Casimir–Polder integrals for C₆, C₈ and C₁₀

Two neutral systems with spherically symmetric ground states attract each other at a large separation R with the energy

E(R) = −C₆/R⁶ − C₈/R⁸ − C₁₀/R¹⁰ − …

This section expresses each of the three coefficients through integrals over products of the multipole polarizabilities of the separate systems, taken at imaginary frequency. The integrals are then evaluated for the quantum Drude oscillator.

1. Premises and conventions

We use Hartree atomic units, ħ = e = mₑ = 4πε₀ = 1. Lengths are in bohr (a₀), energies in hartree (Eₕ), and angular frequencies in Eₕ/ħ. The results hold under four premises.

(a) The systems A and B are electrically neutral and consist of nonrelativistic charges with spin-independent Hamiltonians. Their centres are fixed, that of A at the origin and that of B at R e_z, where e_z is the unit vector along z.

(b) Each Hamiltonian commutes with rotations about its own centre and with inversion through it. Each ground state |0⟩ is nondegenerate, so that it has zero angular momentum and a definite parity. It is separated from the excited states by a gap, and all its radial moments are finite.

(c) The electromagnetic field is described in the Coulomb gauge, and the coupling of the charges to the transverse field is omitted. This is the nonretarded limit c → ∞, in which A and B interact through the instantaneous Coulomb potential.

(d) Exchange of particles between A and B and the overlap of their charge distributions are omitted. The Coulomb interaction is expanded in powers of 1/R, and the expansion is inserted term by term into Rayleigh–Schrödinger perturbation theory. The Cₙ are defined as the coefficients of the resulting formal series.

Let r_i be the position of the charge q_i of A relative to the centre of A, and r′_j that of the charge q_j of B relative to the centre of B. The two sets of axes are parallel. The perturbation is

V = Σ_i Σ_j q_i q_j / |R e_z + r′_j − r_i|.   (1)

The regular solid harmonics T_lm and the multipole operators Q_lm are defined by

T_lm(r) = [4π/(2l+1)]^(1/2) r^l Y_lm(θ, φ),   Q_lm = Σ_i q_i T_lm(r_i),   (2)

where the spherical harmonics Y_lm carry the Condon–Shortley phase. In this normalization T_l0 = r^l P_l(cos θ), with P_l the Legendre polynomial. Thus Q₀₀ is the total charge, Q₁₀ = Σ q_i z_i is the z component of the dipole moment, and Q₂₀ = Σ q_i (3z_i² − r_i²)/2. The letter l denotes a multipole order of A and L one of B. Binomial coefficients are written binom(n, k) = n!/[k!(n−k)!].

2. The two-centre multipole expansion

For a vector (X, Y, Z) with Z > 0,

(X² + Y² + Z²)^(−1/2) = (1/2π) ∫₀^(2π) dχ / (Z + iX cos χ + iY sin χ).   (3)

To prove this, put ρ² = X² + Y² and shift χ so that the denominator becomes Z + iρ cos χ. The imaginary part of the integrand changes sign under χ → χ + π and integrates to zero. The real part is Z/(Z² + ρ² cos²χ). With t = tan χ its average becomes (1/π) ∫ Z dt/(Z² + ρ² + Z²t²), taken over the real axis, which equals (Z² + ρ²)^(−1/2).

The denominator in (3) is linear in the vector, so the coordinates of A and B separate in it. Define

w(r) = z + ix cos χ + iy sin χ.

For the vector R e_z + r′ − r the denominator is R + w(r′) − w(r). Since |w(r)| ≤ r, the condition r + r′ < R ensures both Z > 0 and the uniform convergence of the geometric series in [w(r) − w(r′)]/R. Expanding each power by the binomial theorem gives

1/[R + w(r′) − w(r)] = Σ_l Σ_L (−1)^L binom(l+L, l) w(r)^l w(r′)^L / R^(l+L+1),   (4)

with l and L running from 0 to ∞.

The powers of w generate the solid harmonics. The Laplace–Heine integral representation of the associated Legendre functions, written as a Fourier series in χ, reads

w(r)^l = Σ_m (−i)^m l! [(l+m)!(l−m)!]^(−1/2) T_lm(r) e^(−imχ),   (5)

where m runs from −l to l. Insert (5) into (4) for both factors, with indices m and m′, and average over χ as (3) prescribes. The average of e^(−i(m+m′)χ) selects m′ = −m, and the phases (−i)^m and (−i)^(−m) cancel. The factors l! and L! combine with the binomial coefficient into (l+L)!. Multiplying by q_i q_j and summing over the charges, we obtain

V = Σ_l Σ_L Σ_m (−1)^L g(l, L, m) Q^A_lm Q^B_L,−m / R^(l+L+1),   (6)

g(l, L, m) = (l+L)! / [(l+m)!(l−m)!(L+m)!(L−m)!]^(1/2).   (7)

Here |m| does not exceed the smaller of l and L. Neutrality means Q₀₀ = 0 for each system, so the sums start at l = L = 1. For that first pair g(1, 1, 0) = 2 and g(1, 1, ±1) = 1. With T₁,±₁ = ∓(x ± iy)/√2, the first term of (6) is the dipole–dipole interaction

V₁₁ = (d_x^A d_x^B + d_y^A d_y^B − 2 d_z^A d_z^B)/R³,   (8)

where d = Σ q_i r_i is the dipole operator of each system.

3. The perturbation series

Let Π_n be the projector onto the eigenspace of one system with excitation energy Δ_n, so that Δ₀ = 0 and Δ_n > 0 for n ≠ 0. Sums over n include an integral over any continuum.

Because |0⟩ is invariant under rotations, the vector Q_lm|0⟩ has angular momentum l and projection m. For l ≥ 1 it is orthogonal to |0⟩. Every term of (6) therefore has zero expectation value in the product ground state |00⟩, and the first-order energy vanishes.

The projector Π_n commutes with rotations, so Π_n Q_lm|0⟩ has the same quantum numbers l and m. Two such vectors are orthogonal if they differ in l or in m. The 2l+1 vectors of given l are connected by the angular momentum ladder operators as the members of one multiplet, and so they have equal norms. These two facts give

⟨0|Q_lm† Π_n Q_l′m′|0⟩ = δ_ll′ δ_mm′ M_l(n),   M_l(n) = ⟨0|Q_l0 Π_n Q_l0|0⟩ ≥ 0.   (9)

We call M_l(n) the 2^l-pole strength of level n. For l ≥ 1 the ground level has M_l(0) = 0.

The second-order energy is

E⁽²⁾ = −Σ′ ⟨00|V† Π_n^A Π_k^B V|00⟩ / (Δ_n^A + Δ_k^B),   (10)

where the sum runs over all pairs (n, k) except (0, 0), and the Hermitian operator V has been written as V† on the left. Insert (6) twice. Each matrix element factorizes into one for A and one for B, both of the form (9). The Kronecker symbols remove all cross terms between different sets (l, L, m), and the sign (−1)^L is squared away. Terms with n = 0 or k = 0 vanish because M_l(0) = 0. Both systems are thus excited in every intermediate state that contributes, which is the defining property of a dispersion energy.

The strengths do not depend on m, so the sum over m acts on g² alone. Pairing the factorial (l+m)! with (L−m)!, and (l−m)! with (L+m)!, gives

Σ_m g(l, L, m)² = Σ_m binom(l+L, l+m) binom(l+L, l−m) = binom(2l+2L, 2l).   (11)

The last step is Vandermonde's identity: both sides are the coefficient of x^(2l) in (1+x)^(l+L) (1+x)^(l+L). For two dipoles it reads 1 + 4 + 1 = 6, and for two quadrupoles 1 + 16 + 36 + 16 + 1 = 70. The second-order energy becomes

E⁽²⁾ = −Σ_l Σ_L C(l, L)/R^(2l+2L+2),

C(l, L) = binom(2l+2L, 2l) Σ_n Σ_k M_l^A(n) M_L^B(k) / (Δ_n^A + Δ_k^B),   (12)

with l, L ≥ 1 and with n and k running over the excited levels.

Higher orders of perturbation theory do not alter the powers R⁻⁶, R⁻⁸ and R⁻¹⁰. Since the first-order energy is zero, each third-order term contains for A a matrix element of three multipole operators, of orders l₁, l₂ and l₃, separated by projectors and enclosed by the ground state. The projectors commute with inversion, and Q_lm has parity (−1)^l, so l₁ + l₂ + l₃ must be even. Each order is at least 1, and the sum is therefore at least 4. The same holds for B. The three factors of V then carry at least 4 + 4 + 3 = 11 powers of 1/R. A term of fourth or higher order contains at least four factors of V, each with at least three powers of 1/R, and so begins at R⁻¹² or beyond. Under premises (a) to (d), equation (12) thus contains the whole series through R⁻¹⁰.

4. Polarizabilities at imaginary frequency

The denominator in (12) couples the spectra of A and B. To replace the double sum by properties of the separate systems, we need the response of one system to an external multipole field. Apply the perturbation

H′(t) = −f e^(ut) Q_l0,   u > 0,

which grows from zero at t = −∞ and has a small real amplitude f. The time factor is e^(−iνt) at the imaginary frequency ν = iu. Write the state as e^(−iE₀t) (|0⟩ + |δψ⟩), where E₀ is the ground-state energy of the system's Hamiltonian H. To first order in f the Schrödinger equation is

i ∂|δψ⟩/∂t = (H − E₀)|δψ⟩ − f e^(ut) Q_l0|0⟩.

The solution that vanishes at t = −∞ is proportional to e^(ut). Projecting onto each level gives

|δψ⟩ = f e^(ut) Σ_n Π_n Q_l0|0⟩ / (Δ_n − iu).

The induced moment is 2 Re⟨0|Q_l0|δψ⟩. We define the 2^l-pole polarizability by equating this moment to α_l(iu) f e^(ut). Since the real part of 1/(Δ_n − iu) is Δ_n/(Δ_n² + u²),

α_l(iu) = 2 Σ_n Δ_n M_l(n) / (Δ_n² + u²).   (13)

The orders l = 1, 2 and 3 give the dipole, quadrupole and octupole polarizabilities, in the normalization fixed by (2). Each term of (13) is nonnegative and decreases with u. Hence α_l(iu) is real and positive, and it falls monotonically from the static value α_l(0), which is finite by premise (b). Integrating term by term and using Σ_n Π_n = 1 gives

∫₀^∞ α_l(iu) du = π Σ_n M_l(n) = π ⟨0|Q_l0²|0⟩.   (14)

The area under the polarizability is thus π times the mean square fluctuation of the multipole moment in the ground state, and it too is finite.

5. The Casimir–Polder integrals

For positive a and b with a ≠ b, partial fractions give

1/[(a² + u²)(b² + u²)] = [1/(a² + u²) − 1/(b² + u²)]/(b² − a²).

The integral of the right side from 0 to ∞ is (π/2)(1/a − 1/b)/(b² − a²) = π/[2ab(a + b)]. Therefore

1/(a + b) = (2/π) ∫₀^∞ ab du / [(a² + u²)(b² + u²)],   (15)

and by continuity the identity holds for a = b as well. Its integrand is a function of a times a function of b.

Both systems are in their ground states, so we may put a = Δ_n^A > 0 and b = Δ_k^B > 0 and insert (15) into (12). All terms are nonnegative, and Tonelli's theorem allows the sums and the integral to be interchanged. By (13), the sum over n then gives α_l^A(iu)/2 and the sum over k gives α_L^B(iu)/2. The numerical factor is (2/π)(1/2)(1/2) = 1/(2π), so that

C(l, L) = (2l+2L)! / [2π (2l)! (2L)!] × ∫₀^∞ α_l^A(iu) α_L^B(iu) du.   (16)

The integral converges: by monotonicity and (14) it is at most α_l^A(0) times π⟨0|(Q^B_L0)²|0⟩. In SI units, with u an angular frequency and the polarizabilities defined as induced moment per field amplitude, the right side of (16) acquires the factor ħ/(4πε₀)².

It remains to collect the pairs with the same power 2l + 2L + 2. The power 6 comes from (l, L) = (1, 1), with binom(4, 2) = 6. The power 8 comes from (1, 2) and (2, 1), each with binom(6, 2) = 15. The power 10 comes from (1, 3) and (3, 1), each with binom(8, 2) = 28, and from (2, 2), with binom(8, 4) = 70. Dividing these numbers by 2π gives the result:

C₆ = (3/π) ∫₀^∞ α₁^A α₁^B du,   (17)

C₈ = (15/(2π)) ∫₀^∞ (α₁^A α₂^B + α₂^A α₁^B) du,   (18)

C₁₀ = (14/π) ∫₀^∞ (α₁^A α₃^B + α₃^A α₁^B) du + (35/π) ∫₀^∞ α₂^A α₂^B du.   (19)

Every polarizability in these integrals is taken at iu. The integrands are positive, so all three terms of the energy are attractive. Three functions of u for each system determine the three coefficients for any pair that satisfies the premises.

The integrals have the form of scalar products, and the Cauchy–Schwarz inequality applies to them. From (17), the coefficient of an unlike pair is bounded by those of the two like pairs:

(C₆^AB)² ≤ C₆^AA C₆^BB.

For a like pair, (18) becomes C₈ = (15/π) ∫ α₁α₂ du. The same inequality gives C₈² ≤ (15/π)² (πC₆/3)(πC(2, 2)/35) = (15/7) C₆ C(2, 2). Since C₁₀ exceeds C(2, 2) by the positive dipole–octupole terms,

C₆C₁₀/C₈² > 7/15.   (20)

6. The quantum Drude oscillator

A quantum Drude oscillator consists of a charge +q fixed at the centre and a particle of charge −q and mass μ, bound to the centre by an isotropic harmonic potential of frequency ω:

H = −∇²/(2μ) + μω²r²/2.

The ground state is ψ₀ ∝ exp(−r²/(2σ²)), where σ² = 1/(μω) defines the oscillator length σ. The system is neutral and satisfies premise (b). The fixed charge sits at r = 0 and does not contribute to multipoles with l ≥ 1, so that Q_lm = −q T_lm(r).

For any smooth function p(r), the relation ∇ψ₀ = −μω r ψ₀ and the product rule give

(H − E₀)(p ψ₀) = [−∇²p/(2μ) + ω r·∇p] ψ₀.

A solid harmonic satisfies Laplace's equation and is homogeneous of degree l. Thus ∇²T_lm = 0 and, by Euler's theorem, r·∇T_lm = l T_lm. It follows that T_lm ψ₀ is an eigenfunction with excitation energy lω. The whole 2^l-pole strength lies in this one level and equals q²⟨T_l0²⟩, the brackets denoting the ground-state average.

The angular average of P_l² is 1/(2l+1). The radial average, with the weight r² exp(−r²/σ²), is a ratio of Gaussian integrals:

⟨r^(2l)⟩ = σ^(2l) Γ(l + 3/2)/Γ(3/2) = (2l+1)!! (σ²/2)^l.

Here (2l+1)!! = 1·3·5···(2l+1). The strength is therefore

M_l = q² (2l−1)!! (σ²/2)^l.   (21)

The sum (13) reduces to a single term:

α_l(iu) = α_l(0) / [1 + u²/(lω)²],   α_l(0) = 2M_l/(lω).   (22)

Write α, without an index, for the static dipole polarizability. Equations (21) and (22) give

α = α₁(0) = q²/(μω²),   α₂(0) = (3/4) σ² α,   α₃(0) = (5/4) σ⁴ α.   (23)

For two oscillators, the integral in (16) is that of (15) with a = lω_A and b = Lω_B:

I(l, L) = ∫₀^∞ α_l^A α_L^B du = (π/2) α_l^A(0) α_L^B(0) lω_A Lω_B / (lω_A + Lω_B).   (24)

For identical oscillators the frequency factor is ω lL/(l+L), and I(l, L) = I(L, l). With (23) the four integrals needed are

I(1, 1) = (π/4) α²ω,   I(1, 2) = (π/4) α²ωσ²,

I(1, 3) = (15π/32) α²ωσ⁴,   I(2, 2) = (9π/32) α²ωσ⁴.

Equations (17) to (19) then yield

C₆ = (3/4) α²ω,

C₈ = (15/4) α²ωσ² = 5σ² C₆,

C₁₀ = (105/8 + 315/32) α²ωσ⁴ = (245/8) σ⁴ C₆.   (25)

The two dipole–octupole terms together supply 4/7 of C₁₀, and the quadrupole–quadrupole term supplies 3/7. The three parameters cancel in the ratio C₆C₁₀/C₈² = 49/40, which satisfies (20).

The value of C₆ can be checked without perturbation theory. Keep the coupling (8), which is q²(xx′ + yy′ − 2zz′)/R³ for two identical oscillators, and put λ = α/R³. The sum and difference coordinates, such as (x ± x′)/√2, separate the Hamiltonian into six normal modes. For x and for y the frequencies are ω(1 ± λ)^(1/2), and for z they are ω(1 ± 2λ)^(1/2). All are real and positive for λ < 1/2. The change in zero-point energy is

(ω/2)[2(1+λ)^(1/2) + 2(1−λ)^(1/2) + (1+2λ)^(1/2) + (1−2λ)^(1/2) − 6]
= −(3/4) ωλ² − (45/64) ωλ⁴ − …

The first term is −C₆/R⁶ with C₆ from (25). The next is of order R⁻¹², in agreement with the counting of powers in part 3.

All three coefficients can also be checked against the sum over states (12), which involves no frequency integral. For identical oscillators, all pairs with l + L = N share the denominator Nω. From (2l)! = 2^l l! (2l−1)!! it follows that

binom(2N, 2l) (2l−1)!! (2L−1)!! = (2N−1)!! binom(N, l).

The sum of binom(N, l) from l = 1 to N − 1 is 2^N − 2. With (21), the second-order coefficient K_N of −1/R^(2N+2) is therefore

K_N = q⁴ (2N−1)!! (2^N − 2) (σ²/2)^N / (Nω).   (26)

Since q⁴σ⁴/ω = α²ω, the values N = 2, 3 and 4 reproduce C₆, C₈ and C₁₀ in (25). The ratio of successive coefficients is

K_(N+1)/K_N = [N(2N+1)/(N+1)] [(2^N − 1)/(2^N − 2)] σ².

This exceeds Nσ² and grows without bound. The second-order series of the model thus diverges at every finite R, although each of its coefficients is finite. It is a formal series in the sense of premise (d), and the sum of its first three terms is a truncation of that series.

7. Numerical illustration

Take two identical Drude oscillators as an isotropic model of two H₂O molecules in a process gas. The three parameters are assumed: in atomic units, q = 1.2, μ = 0.4 and ω = 0.6. All the numbers that follow belong to this model.

The oscillator length is σ = 2.04 a₀, or 0.108 nm. The dipole, quadrupole and octupole excitation energies are 16.3 eV, 32.7 eV and 49.0 eV. By (23), the static polarizabilities in atomic units are

α₁(0) = 10.00,   α₂(0) = 31.25,   α₃(0) = 217.0.

Integrating the products of the functions (22) over u gives, again in atomic units,

I(1, 1) = 47.12,   I(1, 2) = 196.3,   I(1, 3) = 1534,   I(2, 2) = 920.4.

Equations (17) to (19) turn these into

C₆ = (3/π) I(1, 1) = 45.0 Eₕa₀⁶,

C₈ = (15/π) I(1, 2) = 937.5 Eₕa₀⁸,

C₁₀ = (28/π) I(1, 3) + (35/π) I(2, 2) = 2.393 × 10⁴ Eₕa₀¹⁰,

in agreement with the closed forms (25). The three contributions to −E(R) and their sum are, in meV:

R (nm) | C₆/R⁶ | C₈/R⁸ | C₁₀/R¹⁰ | sum
0.4 | 6.56 | 2.39 | 1.07 | 10.0
0.6 | 0.576 | 0.0934 | 0.0185 | 0.688
1.0 | 0.0269 | 0.00157 | 1.12 × 10⁻⁴ | 0.0286

The dipole–dipole term makes up 65 percent of the three-term sum at 0.4 nm and 94 percent at 1.0 nm. By (25), the ratio of the second term to the first is 5σ²/R², and that of the third to the second is (49/8)σ²/R². The three terms therefore decrease in order for R > 7σ/√8 = 0.267 nm, which includes all the tabulated separations. The R⁻⁸ term falls below one tenth of the R⁻⁶ term for R > 5√2 σ = 0.764 nm.

At what separations does the dipole–dipole term dominate the attraction? The figure shows the three contributions to −E(R) and their sum on logarithmic axes, for q = 1.2, μ = 0.4 and ω = 0.6 in atomic units, with the two separations just found marked by vertical lines. Beyond 0.764 nm the sum lies close to the R⁻⁶ line, whereas near 0.267 nm the three terms are comparable, and at the smallest separations shown their order is reversed, so that the truncation is no longer justified.

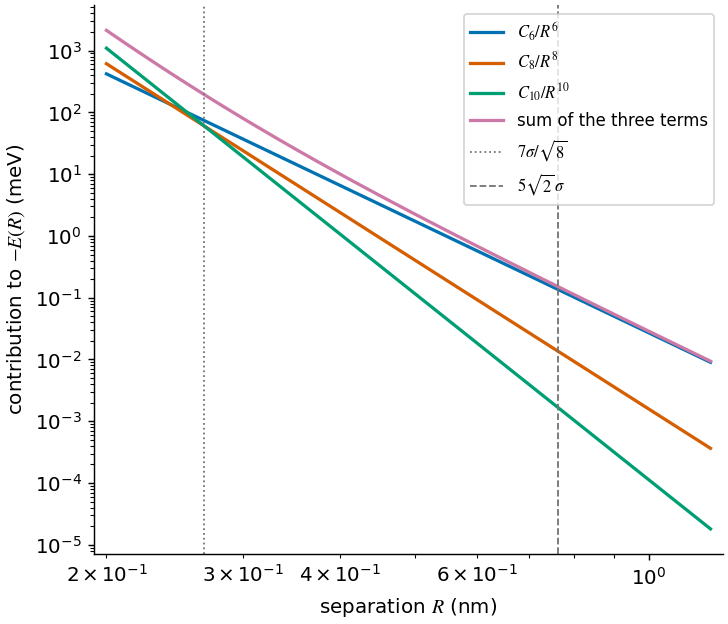

